# Which way does the geometric phase move?

**Lecturer:** Here is the question. One electron sits in a gate-defined quantum dot of a model semiconductor. An alternating gate voltage pushes it back and forth, and the electron is in a Floquet state. Change one condition: the field, the drive frequency, the confinement, the level or the mass. Does the geometric phase per drive period rise or fall, and by what factor?

The model is one-dimensional and lossless, with a parabolic potential and a uniform driving force:

$$H(t)=\frac{p^2}{2m}+\frac12 m\omega_0^2x^2-Fx\cos\omega t ,\qquad \omega\neq\omega_0 .$$

I assume an effective mass of 0.2 free-electron masses and a confinement energy $\hbar\omega_0$ of 2 meV. The drive has $\hbar\omega$ = 1.2 meV and a field amplitude of 500 V/cm. $F$ is the elementary charge times that amplitude, and the time origin is set so that the force is $F\cos\omega t$.

**Student:** First tell me what is geometric here. A Floquet state has a quasienergy $\varepsilon$, so its phase per period is $-\varepsilon T/\hbar$. That looks entirely dynamical.

**Lecturer:** Write $\psi(t)=e^{-i\varepsilon t/\hbar}u(t)$ with $u(t+T)=u(t)$, $T=2\pi/\omega$ and $u$ normalised. After one period $\psi$ returns up to a phase, so it is cyclic. By convention the geometric phase $\beta$ is the total phase minus the dynamical phase $-\frac1\hbar\int_0^T\langle H\rangle dt$. With $\langle\langle H\rangle\rangle$ for the period average,

$$\beta=\frac{T}{\hbar}\big(\langle\langle H\rangle\rangle-\varepsilon\big).$$

The quasienergy differs from the mean energy because $u$ moves. The Schrödinger equation gives $(H-i\hbar\partial_t)u=\varepsilon u$. Expand $u=\sum_n c_n e^{-in\omega t}$, where the $c_n$ are vectors in the electron's state space. Then

$$\langle\langle H\rangle\rangle-\varepsilon=\langle\langle u|i\hbar\partial_t u\rangle\rangle=\hbar\omega\sum_n n|c_n|^2,\qquad \beta=2\pi\sum_n n|c_n|^2 .$$

**Student:** But I may add $\hbar\omega$ to $\varepsilon$ and describe the same state. Then your $\beta$ changes.

**Lecturer:** By $-2\pi$, which leaves $e^{i\beta}$ alone. To speak of rise and fall we follow one branch: the one with $\beta=0$ when the drive is off.

There is a third form. Put $\theta=\omega t$ and $K=H(\theta)-i\hbar\omega\,\partial_\theta$, which is Hermitian in the period-averaged scalar product. Let $u$ be differentiable in $\omega$, and let $H(\theta)$ contain no $\omega$ of its own. The Hellmann–Feynman theorem then gives

$$\frac{\partial\varepsilon}{\partial\omega}=\langle\langle u|-i\hbar\partial_\theta u\rangle\rangle=-\hbar\sum_n n|c_n|^2,\qquad \beta=-\frac{2\pi}{\hbar}\frac{\partial\varepsilon}{\partial\omega}\bigg|_{F}.$$

Keep an eye on that subscript $F$.

## From quasienergy to a formula

**Student:** Fine, but I need $\varepsilon$ for the dot.

**Lecturer:** Take the periodic classical path $\xi=A\cos\omega t$. It obeys $m\ddot\xi=-m\omega_0^2\xi+F\cos\omega t$, hence

$$A=\frac{F}{m(\omega_0^2-\omega^2)} .$$

Now try

$$\psi=\exp\!\Big\{\frac{i}{\hbar}\Big[m\dot\xi\,(x-\xi)+\int_0^t L\,dt'\Big]\Big\}\,\varphi(x-\xi,t),\qquad L=\frac m2\dot\xi^2-\frac m2\omega_0^2\xi^2+F\xi\cos\omega t .$$

In the Schrödinger equation the terms linear in $x-\xi$ cancel by the equation of motion, and the terms independent of $x-\xi$ cancel by the choice of $L$. What remains for $\varphi$ is the undriven oscillator. Let it be in level $\nu$, with energy $\hbar\omega_0(\nu+\frac12)$. The period average of $L$ is $FA/4$, and the rest of $\int L\,dt'$ is periodic. So

$$\varepsilon_\nu=\hbar\omega_0\Big(\nu+\frac12\Big)-\frac{F^2}{4m(\omega_0^2-\omega^2)} .$$

Differentiate at fixed $F$:

$$\beta=\frac{\pi F^2\omega}{\hbar m(\omega_0^2-\omega^2)^2}=\frac{\pi m\omega A^2}{\hbar} .$$

**Student:** Does the definition agree, or only the derivative?

**Lecturer:** Check it. The mean energy is

$$\langle\langle H\rangle\rangle=\hbar\omega_0\Big(\nu+\frac12\Big)+\frac{mA^2}{4}(\omega^2+\omega_0^2)-\frac{FA}{2}.$$

Subtract $\varepsilon_\nu$ and use $F=m(\omega_0^2-\omega^2)A$. What is left is $\frac12m\omega^2A^2$. Multiplied by $T/\hbar$, it is the same $\beta$.

The picture to reason with is an ellipse in phase space. Its half-axes are $|A|$ in position and $m\omega|A|$ in momentum, and $\beta$ is its area divided by $\hbar$. For our dot $|A|$ is 7.44 nm and $\beta$ is 0.548 rad.

## Predict first

**Lecturer:** Each numerical parameter now goes up by 5%, one at a time. Start with the field.

**Student:** Both half-axes grow in proportion to $F$, so the area goes as $F^2$. Up.

**Lecturer:** Now the drive frequency.

**Student:** We drive below resonance. A higher $\omega$ brings us closer, so $|A|$ grows, and the momentum axis has an extra factor $\omega$. Up, and more steeply than linearly.

**Lecturer:** For the size, use the exponent $g=\partial\ln\beta/\partial\ln\omega$:

$$g_\omega=1+\frac{4\omega^2}{\omega_0^2-\omega^2}=\frac{\omega_0^2+3\omega^2}{\omega_0^2-\omega^2} .$$

If $g$ is held constant over the step, a parameter multiplied by $s$ multiplies $\beta$ by $s^g$. That is our estimate. Next, stiffer confinement: $\omega_0$ goes up at fixed mass.

**Student:** That moves the resonance away. $|A|$ shrinks, so $\beta$ falls.

**Lecturer:** Yes, with $g_{\omega_0}=-4\omega_0^2/(\omega_0^2-\omega^2)$. And if I lift the electron from $\nu=0$ to $\nu=1$?

**Student:** More energy, a wider wave function, so more phase.

**Lecturer:** More energy, but look at which energy. $\langle\langle H\rangle\rangle$ and $\varepsilon$ both rise by $\hbar\omega_0$, and $\beta$ contains their difference. The ellipse is traced by the centre of the wave function, whose path does not depend on $\nu$. The change is zero.

**Student:** Then let me attack the sign. Drive above resonance and $A$ turns negative. Surely $\beta$ turns negative too.

**Lecturer:** $\beta$ contains $A^2$. A negative $A$ means that the electron moves in antiphase with the force, but the ellipse is run through in the same sense. What does flip is the response. Set $\hbar\omega$ to 3 meV and raise the frequency from there.

**Student:** Now I move away from resonance, so $|A|$ falls, but the factor $\omega$ still grows. Which wins?

**Lecturer:** Above resonance $g_\omega=1-4\omega^2/(\omega^2-\omega_0^2)$, and the fraction $\omega^2/(\omega^2-\omega_0^2)$ exceeds 1. So $g_\omega$ lies below $-3$, and $\beta$ falls.

## What is held fixed?

**Student:** Mass is easy. The formula has $m$ in the denominator, so a heavier electron has a smaller phase.

**Lecturer:** If $\omega_0$ stays fixed, yes: $g_m=-1$. But suppose the gates fix the curvature $k=m\omega_0^2$ of the potential. Write the formula with $k$:

$$\beta=\frac{\pi F^2 m\omega}{\hbar(k-m\omega^2)^2} .$$

**Student:** Now $m$ is in the numerator, and the denominator shrinks as $m$ grows. The phase rises!

**Lecturer:** Since $\omega_0$ drops towards the drive frequency. The exponent is $g_m=(\omega_0^2+\omega^2)/(\omega_0^2-\omega^2)$, positive below resonance. "Change the mass" is an incomplete question until you say what is held.

**Student:** Then the same goes for frequency. Suppose my line delivers a force that falls as $1/\omega$. I sweep $\omega$, record $\varepsilon$, and take $-2\pi/\hbar$ times the slope.

**Lecturer:** Let that be an assumed property of a model line, with the force at the starting frequency unchanged. Your slope includes the change of $F$, so it is no longer the derivative at fixed $F$. With $F\propto1/\omega$,

$$-\frac{2\pi}{\hbar}\frac{d\varepsilon}{d\omega}=\beta\,\frac{2\omega^2-\omega_0^2}{\omega^2} .$$

For our dot that is −0.426 rad, whereas $\beta$ is 0.548 rad. You would get the wrong sign.

**Student:** So does $\beta$ itself rise or fall along my sweep?

**Lecturer:** Put the actual force into the formula for $\beta$. The factor $F^2$ lowers the exponent by 2, to $g_\omega-2$. Below resonance

$$g_\omega-2=\frac{5\omega^2-\omega_0^2}{\omega_0^2-\omega^2},$$

which is positive when $\omega>\omega_0/\sqrt5$. Our drive satisfies this, so $\beta$ rises, though less than at fixed force.

## Then calculate

**Lecturer:** Here are the estimates $s^g$ beside the factors from the full formula. Each factor is relative to the $\beta$ before that step.

| Raised by 5% | Exponent $g$ | Estimated factor | Calculated factor | New $\beta$ (rad) |
|---|---|---|---|---|---|
| Field amplitude | 2 | 1.10 | 1.10 | 0.604 |
| Drive frequency, below resonance | 3.25 | 1.17 | 1.18 | 0.648 |
| Confinement $\omega_0$, fixed $m$ | −6.25 | 0.737 | 0.743 | 0.407 |
| Drive frequency, above resonance | −6.20 | 0.739 | 0.748 | 0.269 |
| Mass, fixed $\omega_0$ | −1 | 0.952 | 0.952 | 0.522 |
| Mass, fixed curvature $k$ | 2.12 | 1.11 | 1.11 | 0.609 |
| Drive frequency, force $\propto1/\omega$ | 1.25 | 1.06 | 1.07 | 0.588 |

The fourth row starts from 0.359 rad, the others from 0.548 rad. The change of level from $\nu=0$ to $\nu=1$ has the factor 1.

**Student:** The signs match, but some estimates differ from the calculated factors.

**Lecturer:** In those rows $g$ depends on the parameter you change, and the estimate froze it at its starting value. For the field, and for the mass at fixed $\omega_0$, $\beta$ is a pure power, so estimate and calculation coincide.

Freezing $g$ at its starting value is the step to test with larger changes: the plot shows the factor in $\beta$ as one parameter at a time is raised from our dot's starting point, $\hbar\omega_0$ = 2 meV, $\hbar\omega$ = 1.2 meV and 0.2 free-electron masses, with the field amplitude held at 500 V/cm. For the drive frequency the estimate follows the full formula at first and then falls increasingly short of it. The two mass curves leave the starting value in opposite directions, depending on whether $k$ or $\omega_0$ is held fixed, while stiffer confinement lowers the phase most steeply.

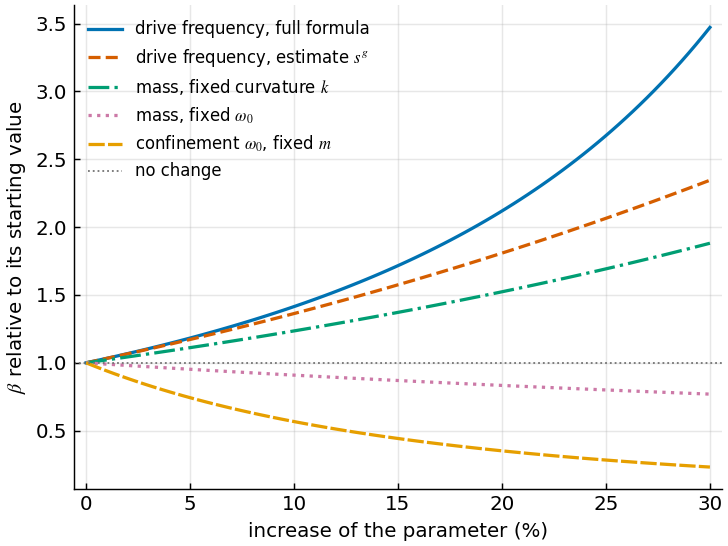

**Student:** So my recipe is: draw the ellipse, ask whether its area grows, and say what stays fixed.

**Lecturer:** And when you use the slope of the quasienergy, hold the force amplitude fixed while you differentiate.